\section{Smeared Coulomb potential and the Gaussian bound for hydrogenic systems}

\subsection{Premises and conventions}

An electron of mass $M=m_e$ moves around a fixed point nucleus of charge $Ze$. The motion is nonrelativistic, and spin is left out. With
\begin{equation}
k=\frac{Ze^2}{4\pi\varepsilon_0},\qquad V(\mathbf r)=-\frac{k}{r},\qquad H=-\frac{\hbar^2}{2M}\nabla^2+V,\qquad \beta=\frac{1}{k_BT},
\end{equation}
the Bohr radius and the hartree are $a_0=4\pi\varepsilon_0\hbar^2/(m_ee^2)$ and $E_h=\hbar^2/(m_ea_0^2)$, so that $k=ZE_ha_0$.

A closed imaginary-time path of duration $\hbar\beta$ is split into its time average $\mathbf r_0$ and its fluctuation $\boldsymbol\eta$:
\begin{equation}
\mathbf r(\tau)=\mathbf r_0+\boldsymbol\eta(\tau),\qquad
\boldsymbol\eta(\tau)=\sum_{m=1}^{\infty}\left(\mathbf r_me^{i\omega_m\tau}+\mathbf r_m^*e^{-i\omega_m\tau}\right),\qquad
\omega_m=\frac{2\pi m}{\hbar\beta}.
\end{equation}
The effective classical potential $V_{\rm eff}$ is defined by
\begin{equation}
e^{-\beta V_{\rm eff}(\mathbf r_0)}=\left\langle \exp\left[-\frac1\hbar\int_0^{\hbar\beta}V(\mathbf r_0+\boldsymbol\eta(\tau))\,d\tau\right]\right\rangle_0 .
\label{eq:veff}
\end{equation}
Here $\langle\cdot\rangle_0$ is the normalised average over $\boldsymbol\eta$ with the free-particle weight $\exp(-M\beta\sum_m\omega_m^2|\mathbf r_m|^2)$. All bounds on $V_{\rm eff}$ below hold at each $\mathbf r_0$ separately, so no integral over the infinite volume is needed.

\subsection{Step 1: the Gaussian trial weight}

Take a trial frequency $\Omega>0$, equal in all three directions, and the weight
\begin{equation}
\exp\left[-M\beta\sum_{m\ge1}(\omega_m^2+\Omega^2)|\mathbf r_m|^2\right],
\end{equation}
with normalised average $\langle\cdot\rangle_\Omega$. Set $x=\beta\hbar\Omega/2$. In each direction, mode $m$ changes the Gaussian normalisation by the factor $\omega_m^2/(\omega_m^2+\Omega^2)$. Since $\Omega^2/\omega_m^2=x^2/(\pi m)^2$, the product over modes is
\begin{equation}
\prod_{m\ge1}\left(1+\frac{x^2}{\pi^2m^2}\right)^{-1}=\frac{x}{\sinh x}.
\end{equation}
The same weight gives $\langle|r_{m,i}|^2\rangle_\Omega=1/[M\beta(\omega_m^2+\Omega^2)]$ for each Cartesian component $i$. The variance of the fluctuation per direction is therefore
\begin{equation}
a^2=\langle\eta_i^2\rangle_\Omega=\frac{2}{M\beta}\sum_{m\ge1}\frac{1}{\omega_m^2+\Omega^2}
=\frac{\beta\hbar^2}{4M}\,\frac{x\coth x-1}{x^2},
\label{eq:a2}
\end{equation}
where the last form uses $\sum_{m\ge1}(\pi^2m^2+x^2)^{-1}=(x\coth x-1)/(2x^2)$. The variance does not depend on $\tau$, and the sum shows that it decreases as $\Omega$ grows.

\subsection{Step 2: the bound from Jensen's inequality}

Rewriting \eqref{eq:veff} with the trial weight requires the added harmonic term to be subtracted again:
\begin{equation}
e^{-\beta V_{\rm eff}(\mathbf r_0)}=\left(\frac{x}{\sinh x}\right)^3\left\langle\exp\left[-\frac1\hbar\int_0^{\hbar\beta}\left(V-\frac{M\Omega^2}{2}\boldsymbol\eta^2\right)d\tau\right]\right\rangle_\Omega .
\end{equation}
Jensen's inequality, $\langle e^{X}\rangle\ge e^{\langle X\rangle}$ for real $X$ with finite mean, applies because the mean of $V$ is finite, as Step 3 shows. With $\langle\boldsymbol\eta^2\rangle_\Omega=3a^2$ it gives $V_{\rm eff}(\mathbf r_0)\le W_\Omega(\mathbf r_0)$, where
\begin{equation}
W_\Omega(\mathbf r_0)=\frac3\beta\ln\frac{\sinh x}{x}-\frac32M\Omega^2a^2+V_{a^2}(\mathbf r_0)
\label{eq:w}
\end{equation}
and $V_{a^2}(\mathbf r_0)=\langle V(\mathbf r_0+\boldsymbol\eta)\rangle_\Omega$ is the smeared potential. The best bound of this family is $W_1(\mathbf r_0)=\inf_{\Omega>0}W_\Omega(\mathbf r_0)$.

\subsection{Step 3: smearing the Coulomb potential}

Write $1/r=(2/\sqrt\pi)\int_0^\infty e^{-s^2r^2}ds$. The integrand is positive, so the $s$ integral and the Gaussian average may be exchanged. Completing the square in each direction gives
\begin{equation}
\left\langle e^{-s^2|\mathbf r_0+\boldsymbol\eta|^2}\right\rangle_\Omega=(1+2a^2s^2)^{-3/2}\exp\left(-\frac{s^2r_0^2}{1+2a^2s^2}\right).
\end{equation}
Substitute $t=s/\sqrt{1+2a^2s^2}$. Then $dt=(1+2a^2s^2)^{-3/2}ds$, and $t$ runs from $0$ to $1/(\sqrt2\,a)$:
\begin{equation}
V_{a^2}(r_0)=-\frac{2k}{\sqrt\pi}\int_0^{1/(\sqrt2a)}e^{-r_0^2t^2}dt
=-\frac{k}{r_0}\,\mathrm{erf}\left(\frac{r_0}{\sqrt2\,a}\right).
\label{eq:smear}
\end{equation}
At the origin the integrand is 1, hence
\begin{equation}
V_{a^2}(0)=-k\sqrt{\frac2\pi}\,\frac1a .
\label{eq:origin}
\end{equation}
For fixed $a$ the integral in \eqref{eq:smear} decreases with $r_0$, so $V_{a^2}(r_0)\ge V_{a^2}(0)$.

\subsection{Step 4: the optimal width at the origin}

Let $u=x\coth x-1$. By \eqref{eq:a2}, $u=M\beta\Omega^2a^2$. The logarithm in \eqref{eq:w} contributes $3u/(\beta\Omega)=3M\Omega a^2$ to the derivative with respect to $\Omega$, which cancels the explicit derivative of the second term. What remains is
\begin{equation}
\frac{dW_\Omega(0)}{d\Omega}=\frac{da^2}{d\Omega}\left[\frac{k}{2a^3}\sqrt{\frac2\pi}-\frac32M\Omega^2\right].
\end{equation}
The bracket vanishes when $\Omega^2a^3=k\sqrt{2/\pi}/(3M)$. Inserting \eqref{eq:a2} and $\Omega=2x/(\beta\hbar)$ turns this into an equation for $x$ alone:
\begin{equation}
\frac{(x\coth x-1)^{3/2}}{x}=\frac{2Z}{3}\sqrt{\frac{2\beta E_h}{\pi}} .
\label{eq:root}
\end{equation}
It has one root. Indeed $xu'-u=1-x^2/\sinh^2x>0$, so the logarithmic derivative of the left side with respect to $\ln x$, $\tfrac32xu'/u-1$, exceeds $\tfrac12$. The left side therefore rises from $0$ to $\infty$. Below the root the bracket is positive and above it negative. Since $da^2/d\Omega<0$, $W_\Omega(0)$ falls and then rises, and the root is its global minimum.

\subsection{Step 5: no collapse in the smeared description}

The classical Boltzmann factor is not integrable at the nucleus: $e^y\ge y^3/6$ for $y\ge0$ gives
\begin{equation}
\int_0^R r^2e^{\beta k/r}dr\ge\frac{(\beta k)^3}{6}\int_0^R\frac{dr}{r}=\infty .
\end{equation}
For $W_1$, Steps 3 and 4 give $W_\Omega(r_0)\ge W_\Omega(0)\ge W_1(0)>-\infty$ for every $\Omega$. Hence $e^{-\beta W_1(r_0)}\le e^{-\beta W_1(0)}$, which is finite, and the collapse is absent from the approximate distribution.

\subsection{Step 6: zero temperature and the ground-state energy}

Keep $\Omega$ fixed and let $\beta\to\infty$. Then $a^2\to\hbar/(2M\Omega)$, the first term of \eqref{eq:w} tends to $\tfrac32\hbar\Omega$, and the second to $-\tfrac34\hbar\Omega$. With $\hbar\Omega=\hbar^2/(2Ma^2)$,
\begin{equation}
W_\Omega(r_0)\to\frac{3\hbar^2}{8Ma^2}+V_{a^2}(r_0).
\label{eq:zero}
\end{equation}
This limit is an energy expectation value. The normalised function
\begin{equation}
\psi(\mathbf r)=(2\pi a^2)^{-3/4}\exp\left[-\frac{|\mathbf r-\mathbf r_0|^2}{4a^2}\right]
\end{equation}
has a density with variance $a^2$ per direction, so its potential energy is $V_{a^2}(r_0)$. Its kinetic energy is
\begin{equation}
\frac{\hbar^2}{2M}\int|\nabla\psi|^2d^3r=\frac{\hbar^2}{2M}\,\frac{3a^2}{4a^4}=\frac{3\hbar^2}{8Ma^2}.
\end{equation}
By the Rayleigh--Ritz principle, \eqref{eq:zero} is an upper bound on the ground-state energy $E_0$ for every $a$ and $r_0$. For each $a$ it is lowest at $r_0=0$. There it is quadratic in $1/a$, with its minimum at
\begin{equation}
a_*=\frac{3\hbar^2}{4Mk}\sqrt{\frac\pi2}=\frac{3}{4Z}\sqrt{\frac\pi2}\,a_0 ,
\end{equation}
and the bound becomes
\begin{equation}
\boxed{E_0\le-\frac{4}{3\pi}\frac{Mk^2}{\hbar^2}=-\frac{4Z^2}{3\pi}E_h}
\end{equation}
The coefficient $4/(3\pi)$ equals 0.4244.

\subsection{Numerical illustration: hydrogen at 10000 K and 100000 K}

For $Z=1$, solve \eqref{eq:root} for $x$, obtain $a$ from \eqref{eq:a2}, and insert both in \eqref{eq:w} with \eqref{eq:origin}. The last row is the zero-temperature result of Step 6.

\begin{center}
\begin{tabular}{lllll}
$T$ (K) & $\beta E_h$ & $x$ & $a/a_0$ & $W_1(0)/E_h$ \\
\hline
10000 & 31.6 & 11.7 & 0.786 & −0.712 \\
100000 & 3.16 & 2.98 & 0.421 & −1.71 \\
$0$ & $\infty$ & $\infty$ & 0.940 & −0.424 \\
\end{tabular}
\end{center}

Of the two finite temperatures, the higher one has the narrower smearing and the deeper well, and both wells are finite. At both, $W_1(0)$ lies below the hydrogen ground-state energy $-E_h/2$ of the Schr\"odinger equation. The finite-temperature $W_1(0)$ is thus an upper bound on $V_{\rm eff}(0)$ but not on $E_0$; the bound on $E_0$ is the zero-temperature entry, −11.5 eV.

The smeared potentials level off towards the nucleus, while the bare Coulomb potential keeps falling steeply. The curves show $V_{a^2}(r_0)$ from \eqref{eq:smear} and $-k/r_0$ for $Z=1$, with $a$ held at the widths optimal at the origin, 0.786 $a_0$ for 10000 K and 0.421 $a_0$ for 100000 K. Farther out both smeared curves merge with the Coulomb curve, the narrower one at smaller $r_0$.

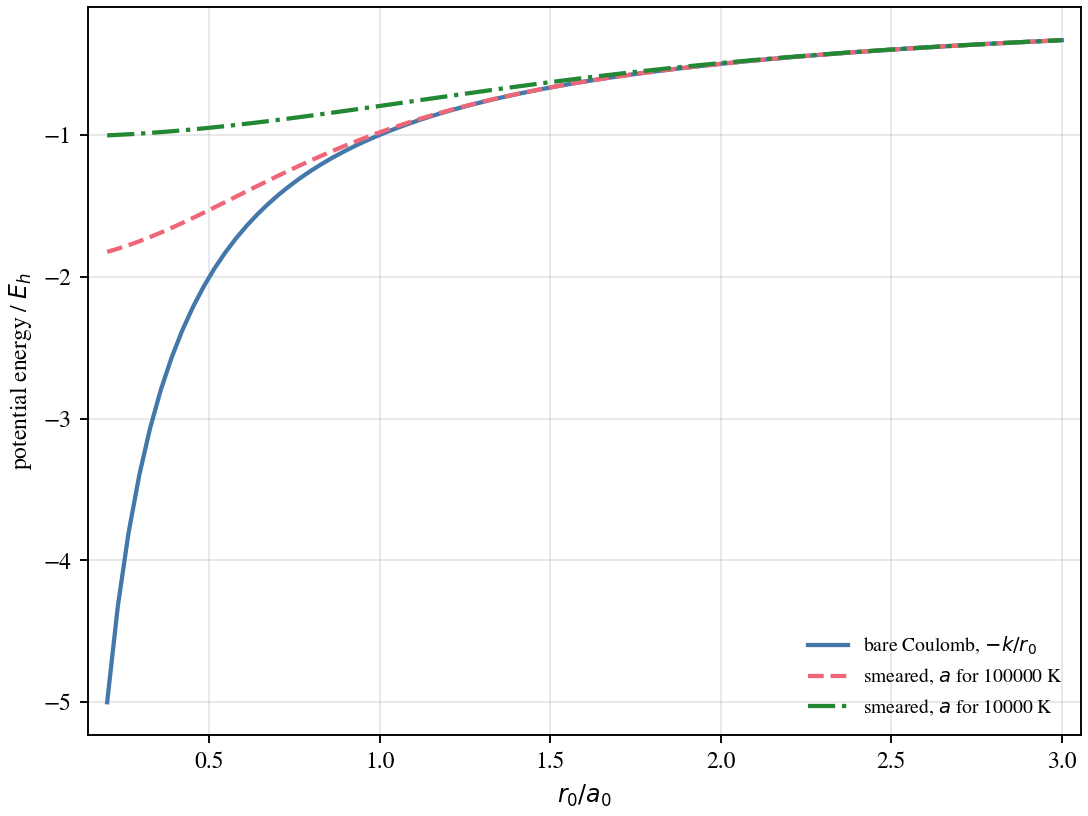

